# Apparent current exponent near the Blech threshold

> An Al line of length $L$ lies on TiN and fails when a void at its cathode end has grown to a set length. Its lifetime is $t=A/(j-j_c)$ for $j>j_c$. A Black fit $t=Bj^{-n}$ over a narrow interval about $j$ gives $n=j/(j-j_c)$, which diverges as $j$ falls to $j_c$.

The comments below are keyed to phrases of this statement. Throughout, $j>0$ is the magnitude of the current density in the Al, all lines have the same temperature, and $\ln$ of a quantity means the logarithm of its value in fixed units.

**"has grown": where the difference $j-j_c$ comes from.** Let $x$ run from cathode to anode, and count tensile stress $\sigma$ as positive. Five premises define the model:

- A void spans the cross-section at the cathode end from the start, so no time is spent on nucleation.
- The TiN carries the current past the void and neither supplies nor takes up Al.
- The void surface is free of stress, $\sigma=0$, and capillary forces are left out.
- The anode end yields at the compressive stress $\sigma=-\sigma_a$ and stays there while material is pushed out.
- Diffusivity $D$ and resistivity $\rho$ are uniform, and the stress profile is steady.

The electron wind pushes each atom towards the anode with the force $Ze\rho j$, where $Z>0$ is the magnitude of the effective charge number. The stress adds $-\Omega\sigma$ to the chemical potential of an atom of volume $\Omega$, hence the force $\Omega\,\partial\sigma/\partial x$. A steady flux is uniform along the line, so the profile is linear and this force is $-\Omega\sigma_a/L$. With the mobility $D/k_BT$ the drift velocity is

$$v=\frac{D}{k_BT}\left(Ze\rho j-\frac{\Omega\sigma_a}{L}\right)=M(j-j_c),\qquad M=\frac{DZe\rho}{k_BT},\qquad j_c=\frac{\Omega\sigma_a}{Ze\rho L}.$$

A void that must reach the length $\delta_f$ needs the time $\delta_f/v$. This is the stated law with $A=\delta_f/M$, provided that $L$ is treated as constant during growth. A later comment removes that proviso.

**"over a narrow interval": which slope is meant.** Black's form is a straight line of slope $-n$ in a plot of $\ln t$ against $\ln j$. The tangent to the threshold law has

$$n(j)=-\frac{d\ln t}{d\ln j}=j\,\frac{d}{dj}\ln(j-j_c)=\frac{j}{j-j_c}.$$

Two lifetimes at separated current densities $j_1<j_2$ give the slope of a chord instead:

$$n_{12}=\frac{\ln(t_1/t_2)}{\ln(j_2/j_1)}=\frac{1}{\ln(j_2/j_1)}\int_{j_1}^{j_2}n(j)\,\frac{dj}{j}.$$

It is the mean of the local exponent over $\ln j$. An unweighted straight-line fit to more points follows from the identity

$$N\sum_i(X_i-\bar X)(Y_i-\bar Y)=\sum_{i<k}(X_i-X_k)(Y_i-Y_k),$$

with $X=\ln j$ and $Y=\ln t$. Applied to numerator and denominator of the fitted slope, it gives

$$n_B=\frac{\sum_{i<k}(X_i-X_k)^2\,n_{ik}}{\sum_{i<k}(X_i-X_k)^2}.$$

The fitted exponent is a weighted mean of chord exponents, and widely separated pairs weigh most. For lifetimes that obey the threshold law it lies between the smallest and the largest local exponent in the fitted range.

**"diverges": what becomes steep.** Write $n=1+j_c/(j-j_c)$. Far above threshold $n$ tends to 1, and at $j=2j_c$ it equals 2. A local exponent of 2 therefore does not establish the law $t\propto j^{-2}$. Measured against the distance from threshold, the lifetime keeps the power $-1$:

$$\frac{d\ln t}{d\ln(j-j_c)}=-1.$$

The divergence of $n$ arises because a fixed fractional change of $j$ becomes an ever larger fractional change of $j-j_c$. The bend of the plot distinguishes the two laws:

$$\frac{d^2\ln t}{d(\ln j)^2}=-\frac{dn}{d\ln j}=n(n-1)>0.$$

It vanishes for a power law in $j$.

**"$j_c$" and "$A$": a problem in reverse.** Al lines 50 µm long on TiN are tested until the void is 0.5 µm long. At each current density 25 lines are run, and the geometric mean of their lifetimes is recorded. The data are made for this exercise and rounded to three figures.

| $j$ (mA/µm²) | mean lifetime $t$ (s) |
|---:|---:|
| 4 | 8200 |
| 5 | 4720 |
| 7 | 2720 |
| 10 | 1560 |
| 15 | 972 |

Individual lifetimes are lognormal and independent, and $\ln t$ has the standard deviation 0.2 at every $j$. The current densities are taken as free of error. Find $j_c$, the drift coefficient $M$ and the local exponents, with their standard errors.

The logarithm of a geometric mean is the mean of the logarithms. Each tabulated $\ln t_i$ therefore has a Gaussian error of standard deviation $s$ = 0.2/√25 = 0.040. Rounding to three figures changes a value by at most 1/200 of itself, less than a fifth of $s$, and is left out below.

**First estimate: two lifetimes suffice.** The law makes $t(j-j_c)$ the same at both current densities. Solving $t_1(j_1-j_c)=t_2(j_2-j_c)$ gives

$$j_c=\frac{t_1j_1-t_2j_2}{t_1-t_2}.$$

The first and last rows yield $j_c$ = 2.52 mA/µm². Let $\varepsilon_1,\varepsilon_2$ be small errors of $\ln t_1,\ln t_2$. Varying the logarithm of the equality gives

$$\varepsilon_1-\frac{\delta j_c}{j_1-j_c}=\varepsilon_2-\frac{\delta j_c}{j_2-j_c}
\quad\Rightarrow\quad
\delta j_c=\frac{(j_1-j_c)(j_2-j_c)}{j_2-j_1}\,(\varepsilon_1-\varepsilon_2).$$

A lifetime read too long at the lower current density raises the inferred threshold. Independent errors of size $s$ give the standard error 0.095 mA/µm².

The same formula prices a better estimate. Its standard error, multiplied by the longer lifetime $t_1=A/(j_1-j_c)$, is

$$\sqrt2\,sA\,\frac{j_2-j_c}{j_2-j_1}>\sqrt2\,sA.$$

For a given $s$, a test nearer threshold sharpens $j_c$ at the cost of a longer run, and the product cannot fall below this bound.

**Full estimate: all five lifetimes.** For Gaussian errors of equal size in $\ln t$, maximum likelihood means least squares in $\ln t$. With $y_i=\ln[t_i(j_i-j_c)]$ one minimises

$$\chi^2=\frac1{s^2}\sum_i(y_i-\ln A)^2.$$

At fixed $j_c$ the minimum over $A$ is at $\ln A=\bar y$. Let $g_i=1/(j_i-j_c)$, so that $dy_i/dj_c=-g_i$. The remaining condition is

$$\sum_i(y_i-\bar y)\,g_i=0.$$

Its root below the lowest tested current density is $j_c$ = 2.53 mA/µm². The mean $\bar y$ then gives $A$ = 1.19 × 10⁴ s·mA/µm², and $M=\delta_f/A$ = 0.0419 nm/s per mA/µm².

**How the data errors reach the parameters.** Start from lifetimes that obey the law and add small errors $\varepsilon_i$ to $\ln t_i$. Then $y_i-\ln A$ becomes $\varepsilon_i-g_i\,\delta j_c$ to first order. Put this into the condition for the root, written as $\sum_i(g_i-\bar g)\,y_i=0$:

$$\delta j_c=\frac1S\sum_i(g_i-\bar g)\,\varepsilon_i,\qquad S=\sum_i(g_i-\bar g)^2,\qquad \delta\ln A=\bar\varepsilon-\bar g\,\delta j_c.$$

Because $\sum_i(g_i-\bar g)=0$, the errors $\bar\varepsilon$ and $\delta j_c$ are uncorrelated. For $N$ current densities

$$\operatorname{var}j_c=\frac{s^2}{S},\qquad
\operatorname{var}\ln A=s^2\left(\frac1N+\frac{\bar g^2}{S}\right),\qquad
\operatorname{cov}(\ln A,j_c)=-\frac{\bar g\,s^2}{S}.$$

Here $N=5$. The standard error of $j_c$ is 0.082 mA/µm², smaller than that of the two-point estimate. The standard error of $A$, and hence of $M$ at a given $\delta_f$, is 3.1 %. The correlation coefficient of $\ln A$ and $j_c$ is −0.81: a threshold estimated too high tends to come with a prefactor estimated too low.

An error in the cross-section of the Al acts differently. If it multiplies every current density by a common factor, $j_c$ and $A$ are multiplied by that factor too, while $n=j/(j-j_c)$ keeps its value.

**"gives $n$": the exponents that the data imply.** At a chosen $j$

$$\delta n=\frac{j}{(j-j_c)^2}\,\delta j_c=\frac{n^2}{j}\,\delta j_c.$$

The inferred threshold gives these values:

| $j$ (mA/µm²) | fitted $t$ (s) | local $n$ | standard error of $n$ |
|---:|---:|---:|---:|
| 4 | 8120 | 2.72 | 0.152 |
| 5 | 4830 | 2.03 | 0.067 |
| 7 | 2668 | 1.57 | 0.029 |
| 10 | 1596 | 1.34 | 0.015 |
| 15 | 956 | 1.20 | 0.008 |

The errors in the last column share one source, $\delta j_c$, so all five exponents err in the same direction.

**"A Black fit": one exponent for the whole table.** A straight line through the five points $(\ln j_i,\ln t_i)$ has $n_B$ = 1.59, with the formal standard error 0.038. Inverting $n=j/(j-j_c)$ gives $j=j_c\,n/(n-1)$, so the local exponent equals $n_B$ at $j$ = 6.82 mA/µm². The formal error describes scatter about a straight line and contains no allowance for the bend.

The bend shows in the residuals. Both laws have two free parameters. If a law is right and the errors are as stated, the minimum of $\chi^2$ has the mean $5-2=3$ to first order in the errors. The threshold law gives $\chi^2$ = 1.1, the power law 27, more than ten times as much. These data favour the threshold law although the power-law exponent has a small formal error.

**Beyond the table: two extrapolations.** Since $\ln t$ is convex in $\ln j$, it lies above each of its tangents. A Black law with the local exponent at one current density thus underestimates the threshold-law lifetime at every other $j>j_c$. For the fitted line compare numbers. At 3 mA/µm² it gives 1.14 × 10⁴ s, while the threshold law gives 2.55 × 10⁴ s. The error of the latter follows from

$$\delta\ln t(j)=\delta\ln A+\frac{\delta j_c}{j-j_c}=\bar\varepsilon+\left(\frac1{j-j_c}-\bar g\right)\delta j_c.$$

Its first-order standard error is 15 %, and it grows without bound as $j$ approaches $j_c$.

The extrapolation below the tested current densities is drawn here on logarithmic axes, for the threshold law with $j_c$ = 2.53 mA/µm² and $A$ = 1.19 × 10⁴ s·mA/µm², and for the Black fit with $n_B$ = 1.59. Over the tested range both curves stay near the data. Towards $j_c$ the threshold law bends upwards, away from the straight line of the Black fit.

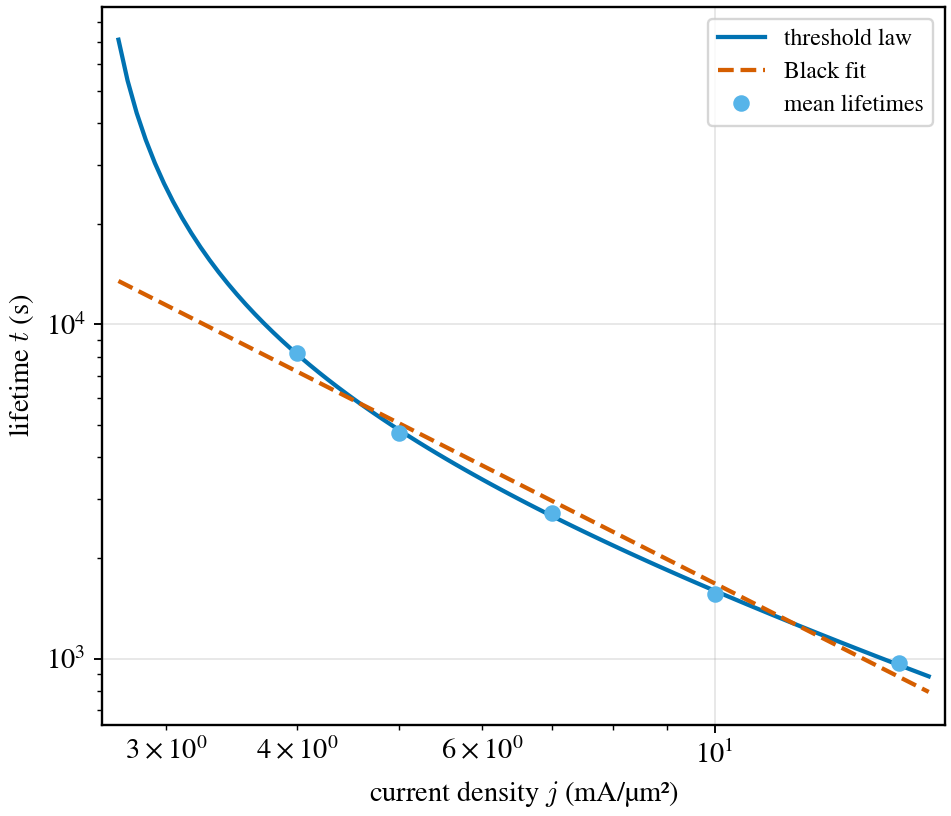

At 2 mA/µm² the fitted power law gives the finite lifetime 2.17 × 10⁴ s. This current density lies below the inferred threshold by 6.5 standard errors. There the wind can be balanced by a stress gradient that leaves the anode below its yield stress, and the model has no steady void growth.

**"of length $L$": the line gets shorter.** A void of length $\delta$ leaves the length $L-\delta$, over which the same stress difference makes a steeper gradient. Let $j_L$ be the threshold of the full length, and let $\eta=\delta_f/L$. With the stress profile still steady at each stage,

$$\frac{d\delta}{dt}=M\left(j-\frac{j_L}{1-\delta/L}\right).$$

For $j>j_L/(1-\eta)$, separation of variables and integration up to $\delta_f$ give

$$t=\frac LM\left[\frac{\eta}{j}+\frac{j_L}{j^2}\ln\frac{j-j_L}{j(1-\eta)-j_L}\right].$$

When $\eta\ll1$ and $\eta j_L\ll j-j_L$, the first two orders are

$$t\simeq\frac{\delta_f}{M}\left[\frac1{j-j_L}+\frac{\eta j_L}{2(j-j_L)^2}\right]\simeq\frac{\delta_f/M}{j-j_L(1+\eta/2)}.$$

The simple law survives, but its $j_c$ is the threshold at half the final void length. Hence $j_L=j_c/(1+\eta/2)$. At the lowest tested current density shortening lengthens the life by 0.87 %, less than the standard error of a tabulated lifetime. The product of threshold and full length is

$$j_LL=\frac{\Omega\sigma_a}{Ze\rho},$$

which does not contain $L$. The data give 1260 A/cm for it, with the standard error 41 A/cm.

Within $j-j_L\sim\eta j_L$ the simple law no longer follows. The lifetime then diverges logarithmically at $j_L/(1-\eta)$, where the void only approaches $\delta_f$ as its growth dies away. The formula $n=j/(j-j_c)$ therefore belongs to the range $j-j_L\gg\eta j_L$, with growth from an existing void and a fixed stress difference.